Dear colleague,

You can give a crystal a flat axial profile of a volatile dopant by growing it at the rate at which evaporation removes the dopant from the melt as fast as the growth front rejects it. I derive that condition below from the balance of atoms, together with the profile at any other rate, and then put numbers to it for a model of indium-doped silicon pulled from a small crucible.

## Premises and notation

All concentrations are numbers of dopant atoms per unit volume. The time $t$ is counted from the start of growth. The melt has volume $V(t)$ and dopant concentration $C(t)$, with positive values $V_0$ and $C_0$ at $t=0$. The concentration in the solid is $C_s$. I make seven premises.

1. **Mixed melt.** At each instant the concentration has the same value $C$ throughout the melt, right up to the growth front and the free surface.
2. **Constant segregation.** The solid formed at time $t$ has the concentration $C_s=kC(t)$. The segregation coefficient $k$ is a positive constant, independent of the concentration and of the growth rate.
3. **Frozen profile.** Dopant that has entered the solid neither diffuses in it nor leaves it, and no part of the crystal melts back.
4. **Equal densities.** Melt and crystal have the same constant density. The dopant is dilute, in the sense that I count no mass or volume for it in the balance of the host. The host leaves the melt by crystallising and in no other way.
5. **Steady growth.** The growth front is planar, the crystal has a constant cross-section $A_c$, and its length increases at a constant rate $v>0$.
6. **First-order evaporation.** Dopant leaves through a free melt surface of constant area $A_f$ with the flux $EC$, in atoms per unit area and time. The evaporation coefficient $E\ge 0$ is a constant with the dimension of a velocity. No dopant returns from the gas.
7. **No other exchange.** Nothing is fed to the melt during growth, and the crucible neither takes up nor releases dopant.

The solidified fraction $g$ is the mass of the crystal divided by the initial mass of the melt. The results apply on any interval $0\le g\le g_f$, with final fraction $g_f<1$, over which these premises hold.

## The balance of the host

By premise 5 the crystal has the length $z=vt$ and the volume $A_cvt$ at time $t$. By premise 4 the melt has lost the same volume, and ratios of masses are equal to ratios of volumes. Hence

$$g=\frac{A_cvt}{V_0}=\frac{z}{L},\qquad L=\frac{V_0}{A_c}, \tag{1}$$

where $L$ is the length that the crystal would reach if the whole melt froze. The volume of the melt and the rates of change are

$$V=V_0(1-g),\qquad \frac{dV}{dt}=-A_cv,\qquad \frac{dg}{dt}=\frac{A_cv}{V_0}. \tag{2}$$

Equation (1) lets $g$ serve both as a clock and as a position: the slice at distance $z$ from the seed end was formed when the solidified fraction was $z/L$.

## The balance of the dopant

By premise 1 the melt holds $N=CV$ dopant atoms. In a time $dt$ a slice of volume $A_cv\,dt$ freezes, and by premise 2 it takes $kCA_cv\,dt$ atoms with it. In the same time $ECA_f\,dt$ atoms evaporate, by premise 6. Premises 3 and 7 exclude any further gain or loss, so

$$\frac{dN}{dt}=-kA_cvC-EA_fC. \tag{3}$$

Both losses are proportional to $C$, so their ratio does not depend on the concentration. To compare them I define the dimensionless evaporation number

$$q=\frac{EA_f}{vA_c}. \tag{4}$$

Its numerator, multiplied by $C\,dt$, is the number of atoms that evaporate in $dt$. Its denominator, multiplied by $C\,dt$, is the number that were contained in the portion of melt that freezes in $dt$. By premises 5 and 6, $q$ is constant during the run. Substituting $EA_f=qA_cv$ in (3) gives

$$\frac{dN}{dt}=-(k+q)A_cvC. \tag{5}$$

The number $N$ changes both because the concentration changes and because the melt shrinks. The product rule and (2) separate the two contributions:

$$\frac{dN}{dt}=V\frac{dC}{dt}+C\frac{dV}{dt}=V\frac{dC}{dt}-A_cvC.$$

I equate this with (5) and move the last term to the other side, which leaves

$$V\frac{dC}{dt}=(1-k-q)\,A_cvC. \tag{6}$$

You can read the bracket term by term. The 1 comes from the loss of melt volume, which would concentrate the dopant if all of it stayed behind. The term $-k$ subtracts the part that enters the crystal, so that $(1-k)A_cvC$ is the net rate at which the front rejects dopant. The term $-q$ subtracts the part that evaporates.

## Integration

Since $dg/dt$ is positive, I may use $g$ as the independent variable. The chain rule and (2) give

$$V\frac{dC}{dt}=V_0(1-g)\,\frac{A_cv}{V_0}\,\frac{dC}{dg}=A_cv\,(1-g)\frac{dC}{dg}.$$

The factor $A_cv$ then cancels from (6), and

$$(1-g)\frac{dC}{dg}=-sC,\qquad s=k-1+q. \tag{7}$$

This is a linear equation of first order. For $g<1$ the function $(1-g)^{-s}$ is finite and positive, and it is an integrating factor, because

$$\frac{d}{dg}\Big[C\,(1-g)^{-s}\Big]=(1-g)^{-s-1}\left[(1-g)\frac{dC}{dg}+sC\right]=0$$

by (7). The product $C(1-g)^{-s}$ therefore keeps the value that it has at $g=0$, which is $C_0$. Every solution of (7) has this property, so the solution with the given initial value is unique:

$$C(g)=C_0(1-g)^{s}. \tag{8}$$

By premise 2 the slice formed at $g$ receives $k$ times this concentration, and by premise 3 it retains it. The axial profile of the finished crystal is thus

$$\boxed{C_s(g)=kC_0\,(1-g)^{k-1+q},\qquad q=\frac{EA_f}{vA_c}.} \tag{9}$$

To have it as a function of position, put $g=z/L$.

## The two factors of the profile

With $E=0$ the number $q$ vanishes, and (9) becomes the Scheil law of normal freezing, $C_s=kC_0(1-g)^{k-1}$. Evaporation multiplies this law by $(1-g)^q$. To see where that factor comes from, divide (6) by $VC$: evaporation lowers $\ln C$ at the rate $EA_f/V$. Accumulated over the run, this amounts to

$$\int_0^t\frac{EA_f}{V(t')}\,dt'=q\int_0^g\frac{dg'}{1-g'}=-q\ln(1-g),$$

and the exponential of minus this quantity is $(1-g)^q$. The depletion follows a power of $1-g$ because the same surface drains a shrinking volume.

The opposite limit is a melt that evaporates without freezing. Let $v$ tend to zero at fixed $t$. Then $g$ tends to zero while the product $qg=EA_ft/V_0$ stays fixed. The factor $(1-g)^{k-1}$ tends to 1, and since $\ln(1-g)/g$ tends to $-1$,

$$q\ln(1-g)=qg\,\frac{\ln(1-g)}{g}\;\longrightarrow\;-\frac{EA_ft}{V_0}.$$

Equation (8) therefore goes over into

$$C(t)=C_0\exp\!\left(-\frac{EA_ft}{V_0}\right), \tag{10}$$

which is also the solution of (3) for $v=0$ and constant volume.

## The flat profile

Differentiating (9) gives the axial gradient,

$$\frac{dC_s}{dg}=-s\,kC_0\,(1-g)^{s-1}. \tag{11}$$

Every factor on the right other than $-s$ is positive, so the gradient has the sign of $-s$ along the whole crystal. For $q<1-k$ the concentration rises from seed to tail, and for $q>1-k$ it falls. The profile is flat if and only if $s=0$, that is,

$$\boxed{q=1-k.} \tag{12}$$

The melt then stays at $C_0$, and the crystal has $C_s=kC_0$ throughout. Multiplying (12) by $A_cvC$ turns it into $EA_fC=(1-k)A_cvC$, the equality of evaporation and rejection with which I began.

Since $q$ cannot be negative, (12) has no solution for $k>1$, and for $k=1$ it requires $q=0$. From here on I take $0<k<1$, $E>0$ and $A_f>0$. Solving (12) for the growth rate then gives the single value

$$v_*=\frac{EA_f}{(1-k)A_c}. \tag{13}$$

Neither $C_0$ nor $V_0$ appears in it. You can therefore set the doping level through $C_0$ and the flatness through $v$, independently of each other. By (4) and (13), $q=(1-k)v_*/v$, so that the exponent at any growth rate is

$$s=(1-k)\left(\frac{v_*}{v}-1\right). \tag{14}$$

Growth faster than $v_*$ makes $s$ negative and the tail richer than the seed end. Growth slower than $v_*$ makes the tail poorer.

## How closely the rate must be held

Suppose you require that the largest concentration in the crystal exceed the smallest by no more than a factor $1+\delta$, with $\delta>0$. By (11) the profile is monotonic, so its extremes lie at $g=0$ and $g=g_f$. For either sign of $s$ their ratio is

$$\frac{C_{s,\max}}{C_{s,\min}}=(1-g_f)^{-|s|}.$$

Taking logarithms, and noting that $-\ln(1-g_f)$ is positive, turns the requirement into

$$|s|\le s_m,\qquad s_m=\frac{\ln(1+\delta)}{-\ln(1-g_f)}. \tag{15}$$

With (14) this reads $|v_*/v-1|\le\eta$, where $\eta=s_m/(1-k)$. For $\eta<1$ both ends of the interval $1-\eta\le v_*/v\le 1+\eta$ are positive, and inverting gives the window of constant growth rates

$$\frac{v_*}{1+\eta}\le v\le\frac{v_*}{1-\eta}. \tag{16}$$

The window narrows as you freeze more of the melt, because the denominator in (15) increases with $g_f$.

To treat a temporary departure from $v_*$, I relax the constancy in premises 5 and 6 for the rest of this section. Let $v$, $A_c$, $E$ and $A_f$ be piecewise continuous functions of time, with $A_cv>0$. Equations (2) to (7) are statements about one instant and remain valid, but $q$, and with it $s$, is now a function of $g$. Dividing (7) by $(1-g)C$ and integrating gives

$$C_s(g)=kC_0\exp\!\left[-\int_0^g\frac{k-1+q(g')}{1-g'}\,dg'\right]. \tag{17}$$

A stretch of crystal is flat when the integrand vanishes along it, so (12) is a local condition. Now let $q$ equal $1-k$ except between $g_1$ and $g_2$, where it has the constant value $1-k+\Delta q$. The integral of $1/(1-g')$ over that interval is $\ln[(1-g_1)/(1-g_2)]$, and therefore

$$\frac{C_s(g)}{kC_0}=\left(\frac{1-g_2}{1-g_1}\right)^{\Delta q}\qquad\text{for } g\ge g_2. \tag{18}$$

When you return to $v_*$ the profile is flat again, but at a shifted level. The shift persists because at $s=0$ the right side of (7) vanishes for any value of $C$, so that nothing drives the melt back to $C_0$.

## Where the dopant goes

With the rates constant again, I follow the $N_0=C_0V_0$ atoms that the melt holds at the start of growth. By (2) and (8), the number still in the melt is

$$N=N_0(1-g)^{k+q}. \tag{19}$$

A slice of the crystal has the volume $V_0\,dg$, so the number in the crystal is

$$N_s=V_0\int_0^gC_s\,dg'=kN_0\int_0^g(1-g')^{k+q-1}dg'=\frac{k}{k+q}\,N_0\left[1-(1-g)^{k+q}\right]. \tag{20}$$

For the evaporated number I use $EA_f\,dt=qV_0\,dg$, which follows from (2) and (4). The same integral appears, and

$$N_e=\int_0^tEA_fC\,dt'=qV_0\int_0^gC\,dg'=\frac{q}{k+q}\,N_0\left[1-(1-g)^{k+q}\right]. \tag{21}$$

The prefactors $k/(k+q)$ and $q/(k+q)$ add to 1, so $N+N_s+N_e=N_0$ at every $g$: the solution conserves the dopant. For the flat profile $k+q=1$, and the three shares reduce to

$$\frac{N}{N_0}=1-g,\qquad \frac{N_s}{N_0}=kg,\qquad \frac{N_e}{N_0}=(1-k)g. \tag{22}$$

A flat crystal thus costs $(1-k)/k$ evaporated atoms for each atom that it incorporates.

## What a measured profile tells you

The logarithm of (9) is

$$\ln C_s=\ln(kC_0)+s\ln(1-g),$$

so a plot of $\ln C_s$ against $\ln(1-g)$ is a straight line of slope $s$. A dopant that did not evaporate, but had the segregation coefficient $k+q$ and the initial concentration $kC_0/(k+q)$, would give the same line. If you fit the slope with the Scheil law, the coefficient you obtain is therefore $k+q$. If you know $C_0$ independently, the intercept gives $k$, and the slope then gives $q$.

Without $C_0$ you can use two runs at different rates $v_1$ and $v_2$, with the same $k$, $E$ and areas. Their slopes are $s_i=k-1+EA_f/(v_iA_c)$ for $i=1,2$. Subtracting the slopes eliminates $k$, and subtracting the products $v_is_i$ eliminates $E$:

$$E=\frac{A_c}{A_f}\,\frac{s_1-s_2}{1/v_1-1/v_2},\qquad k=1+\frac{v_1s_1-v_2s_2}{v_1-v_2}. \tag{23}$$

These two values fix $v_*$ through (13).

## A cylindrical crucible

I now take a crucible with a flat bottom and a vertical wall of inner radius $R_w$, filled initially to the depth $h_0$. The crystal is a cylinder of radius $R_c<R_w$. I take the melt surface to be flat, with no meniscus, and the growth front to lie in its plane. Then

$$A_c=\pi R_c^2,\qquad A_f=\pi(R_w^2-R_c^2),\qquad V_0=\pi R_w^2h_0.$$

The free area stays constant as the level falls, as premise 6 requires, and (13) becomes

$$v_*=\frac{E}{1-k}\left(\frac{R_w^2}{R_c^2}-1\right). \tag{24}$$

The rate $v$ is the rate at which the crystal lengthens, and it differs from the speed $v_p$ at which you raise the seed. By (2) the melt level falls at the speed $A_cv/(\pi R_w^2)=vR_c^2/R_w^2$. With the crucible at rest, the crystal lengthens by the rise of the seed plus the fall of the level, so $v=v_p+vR_c^2/R_w^2$, or

$$v_p=v\left(1-\frac{R_c^2}{R_w^2}\right). \tag{25}$$

Finally, $C_0$ is the concentration at the start of growth. Suppose the melt is doped to a concentration $C_i$ and then stands for a holding time $t_h$ with its whole surface free and with the same $E$. Equation (10) applies to this period with the area $\pi R_w^2$ in place of $A_f$. Since $V_0/(\pi R_w^2)=h_0$, the concentration that you must charge in order to start growth at $C_0$ is

$$C_i=C_0\exp\!\left(\frac{Et_h}{h_0}\right). \tag{26}$$

## Numerical illustration: indium in silicon

For a model of indium in a silicon melt I assume the segregation coefficient $k$ = 0.0004 and the evaporation coefficient $E$ = 0.0005 cm/s. Both are assumed round parameters, so the numbers that follow belong to the model and are not measured properties of indium-doped silicon.

Let the crucible have the inner radius $R_w$ = 50 mm and be filled to the depth $h_0$ = 50 mm. You grow a crystal of radius $R_c$ = 25 mm up to the fraction $g_f$ = 0.8, and you want it to contain 2 × 10¹⁶ indium atoms per cm³. The initial melt volume is 393 cm³ and the area ratio $A_f/A_c$ is 3. The length $L$ is 200 mm, of which you grow 160 mm.

Equation (24) gives the growth rate for a flat profile,

$v_*$ = 0.900 mm/min.

By (25) you obtain it by raising the seed at 0.675 mm/min with the crucible at rest. The growth lasts 178 min.

The table compares this run with a slower one at $v_1$ = 0.60 mm/min, a faster one at $v_2$ = 1.2 mm/min, and one without evaporation. Its last four columns give $C_s/(kC_0)$, the concentration relative to the seed end, from (9).

| Run | $q$ | $s$ | $g$ = 0.2 | $g$ = 0.4 | $g$ = 0.6 | $g$ = 0.8 |
|---|---|---|---|---|---|---|
| Slower, $v_1$ | 1.5000 | 0.5004 | 0.894 | 0.774 | 0.632 | 0.447 |
| Flat, $v_*$ | 0.9996 | 0 | 1 | 1 | 1 | 1 |
| Faster, $v_2$ | 0.7500 | -0.2496 | 1.057 | 1.136 | 1.257 | 1.494 |
| No evaporation | 0 | -0.9996 | 1.250 | 1.666 | 2.499 | 4.997 |

The slower run loses concentration toward the tail. The faster run gains it, though less than the run without evaporation. A fit of the Scheil law to the slope of the faster run would return the coefficient $k+q$ = 0.750, although the model has $k$ = 0.0004.

The plot below shows the whole profile (9) for the four runs of the table, all with the same $k$ and the same crucible and crystal radii. Without evaporation the concentration climbs ever more steeply and reaches 5.0 times its seed value at $g_f$ = 0.8. With $E$ = 0.0005 cm/s you can see the profile pass from rising at $v_2$, through flat at $v_*$, to falling at $v_1$, with the tail at 1.49 times the seed value in the faster run and 0.45 times in the slower.

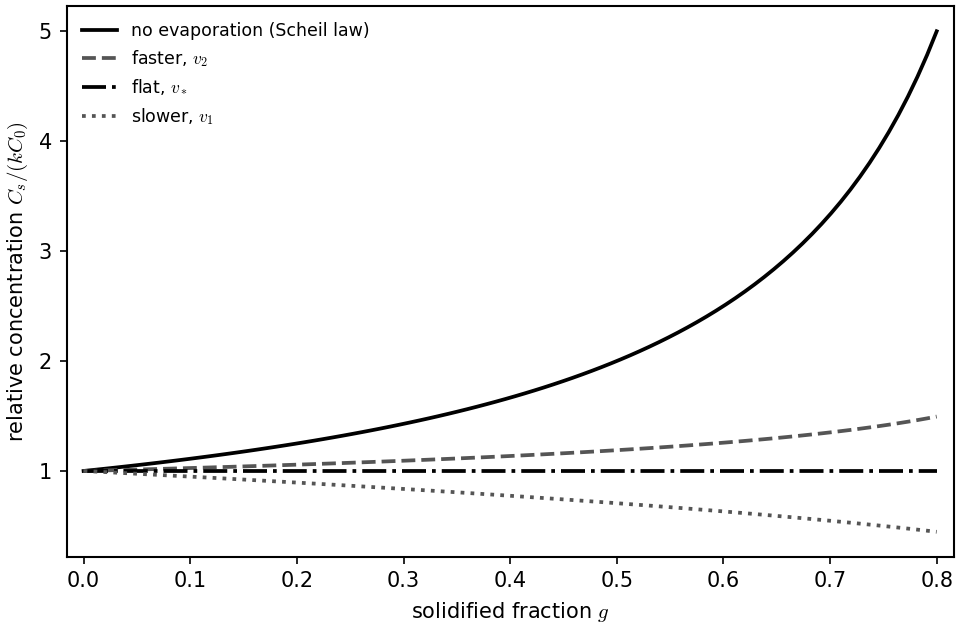

If you allow the largest concentration to exceed the smallest by 5 %, equation (15) gives $s_m$ = 0.0303. By (16) a constant growth rate must then lie between 0.874 and 0.929 mm/min. If you grow at $v_*$ but switch to $v_2$ between $g$ = 0.2 and $g$ = 0.4, equation (18) multiplies the concentration in the rest of the crystal by 1.074, which already exceeds that allowance.

The wanted doping level requires $C_0=C_s/k$ = 5.00 × 10¹⁹ cm⁻³ at the start of growth. With a holding time of 60 min, (26) asks for a charge of $C_i$ = 7.17 × 10¹⁹ cm⁻³. For an atomic mass of 114.8 amu, that is 5.36 g of indium, of which 30.2 % evaporates during the hold. Of the indium present when growth begins, (22) leaves 20.00 % in the residual melt, sends 79.97 % into the gas, and places 0.032 % in the crystal, at the uniform concentration of 2 × 10¹⁶ cm⁻³ from seed to tail.